# Decay length of edge disturbances in a polishing pad of finite thickness

## Problem

A flat rigid wafer is pressed against a hard pad whose lower face is bonded to a rigid platen. Far from the wafer edge the contact pressure is uniform. Near the edge it is disturbed. Find how far the disturbance reaches under the wafer.

The pad is a model system with assumed parameters. The rate reading is a made-up datum of the exercise.

| Quantity | Symbol | Value |
|---|---|---|
| Pad thickness (assumed) | $h$ | 2 mm |
| Poisson ratio (assumed) | $\nu$ | 0.3 |
| Young's modulus (assumed) | $E$ | 300 MPa |
| Contact pressure far from the edge | $p_0$ | 30 kPa |
| Distance of the reading from the edge | $x_1$ | 4 mm |
| Removal-rate deficit at $x_1$, relative to the interior | $d_1$ | 1 % |
| Tolerated relative rate deviation | $d_2$ | 0.2 % |
| Wafer radius, for part (f) | $R$ | 150 mm |

Premises:

1. The pad is homogeneous, isotropic and linearly elastic, with $0\le\nu<1/2$. It is in static equilibrium, with small strains and no body force.
2. The wafer stays parallel to the platen, touches the pad over its whole face and transmits no shear stress. The slurry carries no load.
3. In parts (a) to (e) the edge is straight, the wafer extends without limit on one side of it, and the pad is in plane strain.
4. The loading at and outside the edge is not specified. The disturbance that it produces under the wafer is taken to be a sum of separable modes that stay bounded far from the edge.
5. The local removal rate follows Preston's law, $K_PpV$, with contact pressure $p$, uniform coefficient $K_P$ and uniform sliding speed $V$.

Tasks:

- (a) Find the compression of the pad far from the edge.
- (b) Derive the equation for the decay constants of the modes.
- (c) Identify the slowest mode. Compute its decay length and that of the next mode.
- (d) Find the pressure carried by the slowest mode. Attribute the reading at $x_1$ to this mode alone and find the distance beyond which the rate is within tolerance.
- (e) Find the decay length as $\nu\to1/2$ and compare the limiting formula with the full result.
- (f) Repeat the distance estimate of (d) for a round wafer.

## Solution

### Conventions and field equations

The coordinate $x$ runs inward from the wafer edge. The coordinate $z$ runs downward from the wafer face, $z=0$, to the platen, $z=h$. The displacements along $x$ and $z$ are $u$ and $w$. Tensile stress is positive, so the contact pressure is $p(x)=-\sigma_{zz}(x,0)$. Define

$$G=\frac{E}{2(1+\nu)},\qquad \eta=1-2\nu,\qquad \kappa=3-4\nu=1+2\eta .$$

For the given pad, $G$ = 115 MPa, $\eta$ = 0.40 and $\kappa$ = 1.8. Premise 1 gives $1<\kappa\le3$.

With the dilatation $\theta=\partial_xu+\partial_zw$, Hooke's law in plane strain reads

$$\sigma_{zz}=2G\left(\frac{\nu}{\eta}\,\theta+\partial_zw\right),\qquad \sigma_{xz}=G\,(\partial_zu+\partial_xw). \tag{1}$$

Equilibrium is expressed by the Navier equations,

$$\eta\,\nabla^2u+\partial_x\theta=0,\qquad \eta\,\nabla^2w+\partial_z\theta=0. \tag{2}$$

Let $\delta$ be the downward displacement of the wafer. For $x>0$ the boundary conditions are

$$w=\delta,\quad\sigma_{xz}=0\quad\text{at } z=0;\qquad u=w=0\quad\text{at } z=h. \tag{3}$$

### (a) Uniform state

The field $u=0$, $w=\delta(1-z/h)$ satisfies (2) and (3). Its dilatation is $\theta=\partial_zw=-\delta/h$. Equation (1) then gives

$$p_0=M\,\frac{\delta}{h},\qquad M=\frac{2G(1-\nu)}{1-2\nu}.$$

Here $M$ is the modulus for compression without lateral strain. With the data, $M$ = 404 MPa and

$\delta=p_0h/M$ = (30 kPa)(2 mm)/(404 MPa) = 149 nm.

### (b) Modes of the disturbance

Subtract the uniform state. From here on $u$, $w$ and $\theta$ denote the remainder, and $\tilde p=p-p_0$ is the pressure disturbance. By linearity the remainder obeys (2), and it obeys (3) with $\delta$ replaced by zero. Seek modes

$$u=U(z)\,e^{-kx},\qquad w=W(z)\,e^{-kx},\qquad \theta=\Theta(z)\,e^{-kx}.$$

The constant $k$ is an inverse length and may be complex; the physical field is the real part. Primes denote $d/dz$. The definition of $\theta$ gives

$$\Theta=-kU+W', \tag{4}$$

and (2) becomes

$$\eta\,(U''+k^2U)=k\Theta,\qquad \eta\,(W''+k^2W)=-\Theta'. \tag{5}$$

At the wafer face $W(0)=0$. The shear stress is proportional to $U'-kW$, so its vanishing gives $U'(0)=0$. At the platen $U(h)=W(h)=0$.

For $k=0$, equations (4) and (5) reduce to $U''=W''=0$, and the four boundary conditions force $U=W=0$. Hence take $k\ne0$.

**Dilatation.** Multiply the first equation of (5) by $-k$ and add the derivative of the second. By (4),

$$(1+\eta)\,(\Theta''+k^2\Theta)=0 .$$

So $\Theta$ is a combination of $\cos kz$ and $\sin kz$. At $z=0$, the derivative of (4) gives $\Theta'(0)=W''(0)$, while the second equation of (5) gives $\eta W''(0)=-\Theta'(0)$. Together they require $\Theta'(0)=0$, which removes the sine. Write

$$\Theta=2\eta kB\cos kz ,$$

where the amplitude $B$ is a length.

**Displacements.** Equations (5) are now

$$U''+k^2U=2k^2B\cos kz,\qquad W''+k^2W=2k^2B\sin kz .$$

Their solutions with $U'(0)=0$ and $W(0)=0$ are

$$U=A\cos kz+B\,kz\sin kz,\qquad W=C\sin kz-B\,kz\cos kz .$$

Insert these in (4). The terms in $z\sin kz$ cancel and leave $k(C-A-B)\cos kz=2\eta kB\cos kz$. Therefore

$$C=A+(1+2\eta)B=A+\kappa B .$$

**Bond to the platen.** Introduce the pure number $s=kh$. The conditions $U(h)=W(h)=0$ read

$$\begin{pmatrix}\cos s & s\sin s\\ \sin s & \kappa\sin s-s\cos s\end{pmatrix}\begin{pmatrix}A\\ B\end{pmatrix}=0. \tag{6}$$

The determinant is $\kappa\sin s\cos s-s\cos^2s-s\sin^2s=\kappa\sin s\cos s-s$. A nonzero mode exists when it vanishes:

$$\boxed{(3-4\nu)\sin 2s=2s} \tag{7}$$

Each nonzero root gives a mode proportional to $e^{-sx/h}$. Equation (7) contains neither $E$ nor $p_0$. All decay lengths are therefore $h$ times a function of $\nu$.

### (c) The slowest mode

Put $q=2s=a+ib$ with $a$ and $b$ real, so that (7) is $\kappa\sin q=q$. If $q$ is a root, so are $-q$ and the complex conjugate of $q$. Roots with $a<0$ grow toward the interior and are excluded by premise 4. The slowest mode belongs to the remaining nonzero root with the smallest real part, so the complex roots must be located as well as the real ones.

**Imaginary roots.** For $a=0$ the equation is $\kappa\sinh b=b$. Since $\kappa>1$ and $|\sinh b|\ge|b|$, it has no solution with $b\neq0$. No mode oscillates without decaying.

**Real roots.** For $b=0$ the equation is

$$\frac{\sin q}{q}=\frac1\kappa,\qquad \frac13\le\frac1\kappa<1 .$$

- On $0<q<\pi$ the left side falls monotonically from 1 to 0, because $q\cos q-\sin q<0$ there. This interval holds one root.
- On $\pi\le q\le2\pi$ the left side is not positive.
- For $q>2\pi$ it is less than $1/(2\pi)$, which is less than $1/3$.

There is thus a single positive real root. Call it $s_0$; it lies in $0<s_0<\pi/2$.

**Complex roots.** For $a>0$ and $b>0$, separate real and imaginary parts:

$$\kappa\sin a\cosh b=a,\qquad \kappa\cos a\sinh b=b. \tag{8}$$

Both $\sin a$ and $\cos a$ must be positive, so $2\pi n<a<2\pi n+\pi/2$ with $n=0,1,2,\dots$ Dividing the two equations gives

$$\frac{\tan a}{a}=\frac{\tanh b}{b}<1 .$$

On $0<a<\pi/2$ one has $\tan a>a$, which rules out $n=0$. Every complex root with positive real part therefore has $\operatorname{Re}s>\pi$. The real root gives the slowest mode, and the decay length is

$$\boxed{\ell=\frac{h}{s_0}} \tag{9}$$

**The roots are simple.** A double root would satisfy $\kappa\cos q=1$ as well as $\kappa\sin q=q$. Squaring and adding gives $q^2=\kappa^2-1$, so $q$ would be real. At the real root, however, $\kappa\cos q<\kappa\sin q/q=1$. Hence there is no double root, and no term of the form $xe^{-kx}$ arises from one.

**Numbers.** Apply Newton's method to $\kappa\sin q-q$:

$$q_{j+1}=q_j-\frac{\kappa\sin q_j-q_j}{\kappa\cos q_j-1}.$$

From the starting value $\pi/2$, the first three iterates are 1.8000, 1.7666 and 1.7659. The converged root gives $s_0$ = 0.8829, and

$\ell$ = (2 mm)/0.8829 = **2.27 mm**.

The slowest mode falls by a factor of 10 over each distance $\ell\ln10$ = 5.22 mm.

**Next mode.** For $n=1$ the second equation of (8) gives

$$a(b)=2\pi+\arccos\frac{b}{\kappa\sinh b},$$

which increases with $b$. The first equation becomes $f(b)=0$, with

$$f(b)=\kappa\cosh b\,\sin a(b)-a(b),\qquad \frac{df}{db}=\kappa\sinh b\,\sin a+(b\coth b-1)\frac{da}{db}>0 .$$

As $b\to0$, $f$ tends to $\sqrt{\kappa^2-1}-a(0)$, which is negative because $\sqrt8<2\pi$. As $b\to\infty$, $f$ grows without bound. So $n=1$ holds one conjugate pair of roots, $s_1$ and its conjugate. Solving $f(b)=0$ numerically gives

$\operatorname{Re}s_1$ = 3.78, $\operatorname{Im}s_1$ = 1.08.

This mode oscillates in $x$ under an envelope with decay length

$h/\operatorname{Re}s_1$ = (2 mm)/3.78 = 0.528 mm.

Between the edge and $x_1$, the ratio of its envelope to the slowest mode is multiplied by $\exp[-(\operatorname{Re}s_1-s_0)x_1/h]$ = 0.0030. For the modes with $n\ge2$ the factor is smaller still, since their real parts are larger.

### (d) Contact pressure and removal rate

**Mode shape.** At a nonzero root, $s=\kappa\sin s\cos s$, so $\cos s\ne0$. The first row of (6) gives

$$A=-Bs\tan s=-\kappa B\sin^2s,\qquad C=\kappa B\cos^2s .$$

The displacement profiles are

$$U=B\,(kz\sin kz-\kappa\sin^2s\,\cos kz),\qquad W=B\,(\kappa\cos^2s\,\sin kz-kz\cos kz). \tag{10}$$

**Pressure.** At the wafer face $\Theta(0)=2\eta kB$ and $W'(0)=kB(\kappa\cos^2s-1)$. By (1),

$$\tilde p=-2GkB\,(2\nu-1+\kappa\cos^2s)\,e^{-kx}.$$

Use $1-2\nu=(\kappa-1)/2$ and $2\cos^2s-1=\cos2s$:

$$\tilde p=-GkB\,(1+\kappa\cos2s)\,e^{-kx}. \tag{11}$$

A mode shows in the contact pressure if $1+\kappa\cos2s\ne0$. If this factor vanishes, squaring and adding as before gives $q^2=\kappa^2-1$, so the root is real. The complex modes therefore all carry pressure.

At the real root the factor equals $1+q\cot q$, which decreases monotonically on $0<q<\pi$. It has one zero, at $q$ = 2.029. There $\kappa=q/\sin q$ = 2.262, corresponding to the Poisson ratio $\nu_*$ = 0.185. At $\nu=\nu_*$ the slowest mode displaces the pad without changing the contact pressure, and the slowest pressure mode is the pair $s_1$.

For the given pad $1+\kappa\cos2s_0$ = 0.651, which is not zero. Provided the edge loading excites the slowest mode, the pressure at large $x$ behaves as

$$p(x)-p_0\propto e^{-x/\ell}.$$

The edge loading fixes the size and sign of $B$. It does not enter $\ell$.

**Distance to tolerance.** By premise 5 the relative deviation of the removal rate equals $\tilde p/p_0$. The reading fixes the amplitude:

$\tilde p(x_1)=-d_1p_0$ = −(1 %)(30 kPa) = −300 Pa.

With the slowest mode alone,

$$\frac{\tilde p(x)}{p_0}=-d_1\,e^{-(x-x_1)/\ell},\qquad x\ge x_1 .$$

The total pressure is positive throughout this range, as premise 2 requires. The deviation falls to $d_2$ in magnitude at

$$x_2=x_1+\ell\,\ln\frac{d_1}{d_2}. \tag{12}$$

With the data,

$x_2$ = 4 mm + (2.27 mm)(1.61) = **7.65 mm**.

Beyond $x_2$ the removal rate of the model is within 0.2 % of its interior value.

**Surface displacement.** Dividing $U(0)e^{-kx}$ from (10) by (11) eliminates $B$:

$$u(x,0)=\frac{\kappa\sin^2s_0}{1+\kappa\cos2s_0}\,\frac{\ell\,\tilde p(x)}{G}. \tag{13}$$

At the position of the reading,

$u(x_1,0)$ = 1.65 × (2.27 mm)(−300 Pa)/(115 MPa) = −9.72 nm.

The sign is negative: the pressure deficit goes with a displacement of the pad surface toward the edge. The modulus enters this displacement and $\delta$, but neither $\ell$ nor $x_2$.

### (e) Nearly incompressible pad

Raising $\nu$ raises $1/\kappa$. Since $\sin q/q$ decreases on $0<q<\pi$, the root $s_0$ falls and $\ell$ grows. As $\nu\to1/2$, $\kappa\to1$ and $s_0\to0$.

Solve (7) for $\eta$ and expand in $s_0$:

$$\eta=\frac12\left(\frac{2s_0}{\sin2s_0}-1\right)=\frac{s_0^2}{3}+\frac{7s_0^4}{45}+O(s_0^6).$$

Inverting the series gives

$$s_0^2=3\eta\left[1-\frac75\,\eta+O(\eta^2)\right].$$

To leading order,

$$\boxed{s_0\simeq\sqrt{3(1-2\nu)},\qquad \ell\simeq\frac{h}{\sqrt{3(1-2\nu)}}} \tag{14}$$

The decay length diverges as $\nu\to1/2$ at fixed thickness.

**Origin of the long range.** Expand (10) and (11) for small $s_0$ at fixed $\zeta=z/h$:

$$U\simeq-Bs_0^2\,(1-\zeta^2),\qquad W\simeq-\tfrac13Bs_0^3\,\zeta(1-\zeta^2),\qquad \tilde p\simeq-2GkB\,e^{-kx}.$$

The vertical displacement is one order higher in $s_0$ than the lateral one. In terms of the pressure, the lateral displacement and the dilatation are

$$u\simeq-\frac{h^2-z^2}{2G}\,\frac{d\tilde p}{dx},\qquad \theta\simeq-\frac{\eta\,\tilde p}{G}.$$

Because $w$ vanishes on both faces, the definition of $\theta$ gives the volume balance

$$\int_0^h\theta\,dz=\frac{d}{dx}\int_0^hu\,dz .$$

Inserting the two expressions,

$$-\frac{\eta h}{G}\,\tilde p=-\frac{h^3}{3G}\,\frac{d^2\tilde p}{dx^2},\qquad\text{so}\qquad \frac{d^2\tilde p}{dx^2}=\frac{3\eta}{h^2}\,\tilde p .$$

The decaying solution has the length (14). A pressure gradient shears the pad sideways, and the displaced volume must be taken up by compression. The smaller $\eta$ is, the longer the stretch of pad needed to take it up.

**Comparison.** The table keeps $h$ = 2 mm and varies the Poisson ratio of the model.

| $\nu$ | $s_0$ from (7) | $\sqrt{3(1-2\nu)}$ | $\ell$ from (9), mm | $\ell$ from (14), mm |
|---|---|---|---|---|
| 0.3 | 0.8829 | 1.095 | 2.265 | 1.826 |
| 0.4 | 0.6863 | 0.7746 | 2.914 | 2.582 |
| 0.45 | 0.5134 | 0.5477 | 3.896 | 3.651 |
| 0.49 | 0.2416 | 0.2449 | 8.278 | 8.165 |
| 0.499 | 0.07735 | 0.07746 | 25.86 | 25.82 |

The limiting formula underestimates $\ell$ in every row. The shortfall is 19 % for the given pad and 1.4 % at $\nu$ = 0.49. Going from the given pad to $\nu$ = 0.49 lengthens the decay by a factor of 3.65.

The comparison of the limiting formula (14) with the full result (9) is extended in the figure to Poisson ratios from 0 to 0.499, at fixed $h$ = 2 mm. The formula lies below the full result throughout and merges with it as both rise steeply toward $\nu=1/2$. The decay length of the next mode, $h/\operatorname{Re}s_1$, stays near 0.53 mm over the whole range, so the long reach in a nearly incompressible pad belongs to the slowest mode alone.

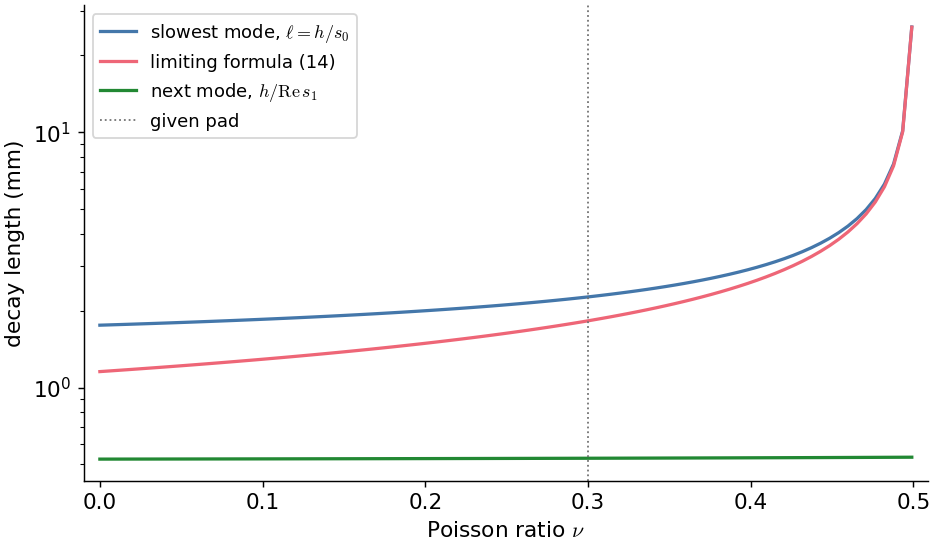

### (f) Round wafer

Let $\nabla_\parallel$ be the gradient in the plane of the pad, and let $\phi$ be a function of the in-plane position with $\nabla_\parallel^2\phi=k^2\phi$. Take the in-plane and vertical displacements

$$\mathbf u_\parallel=-\frac{U(z)}{k}\,\nabla_\parallel\phi,\qquad w=W(z)\,\phi .$$

The choice $\phi=e^{-kx}$ recovers part (b). For general $\phi$ the dilatation is $(-kU+W')\phi=\Theta\phi$, and the three-dimensional Navier equations $\eta\nabla^2\mathbf u+\nabla\theta=0$ reduce to (5). The shear traction on a horizontal plane is $-(G/k)(U'-kW)\nabla_\parallel\phi$, so the boundary conditions on $U$ and $W$ are also unchanged.

Equation (7) therefore holds for a round wafer too, and (11) holds with $\phi$ in place of $e^{-kx}$.

Take the edge loading to be axisymmetric, and let $r=R-x$ be the distance from the wafer centre. The solution regular at $r=0$ is the modified Bessel function $\phi=I_0(kr)$. For the slowest mode, matched to the same reading,

$$\frac{\tilde p}{p_0}=-d_1\,\frac{I_0\big((R-x)/\ell\big)}{I_0\big((R-x_1)/\ell\big)}. \tag{15}$$

Here $R/\ell$ = (150 mm)/(2.27 mm) = 66.2. Setting the magnitude of (15) equal to $d_2$ and solving numerically gives the distance **7.67 mm**.

To see the size of the shift from (12), use $I_0(t)\simeq e^t/\sqrt{2\pi t}$ for large $t$:

$$\frac{\tilde p}{p_0}\simeq-d_1\sqrt{\frac{R-x_1}{R-x}}\;e^{-(x-x_1)/\ell}.$$

Evaluating the square root at $x=x_2$ gives the inward shift

$$\Delta x\simeq\frac{\ell}{2}\,\ln\frac{R-x_1}{R-x_2},$$

which is 0.029 mm, against 0.029 mm from (15). For this wafer the curvature of the edge changes the distance to tolerance by less than 1 % of the straight-edge value, 7.65 mm.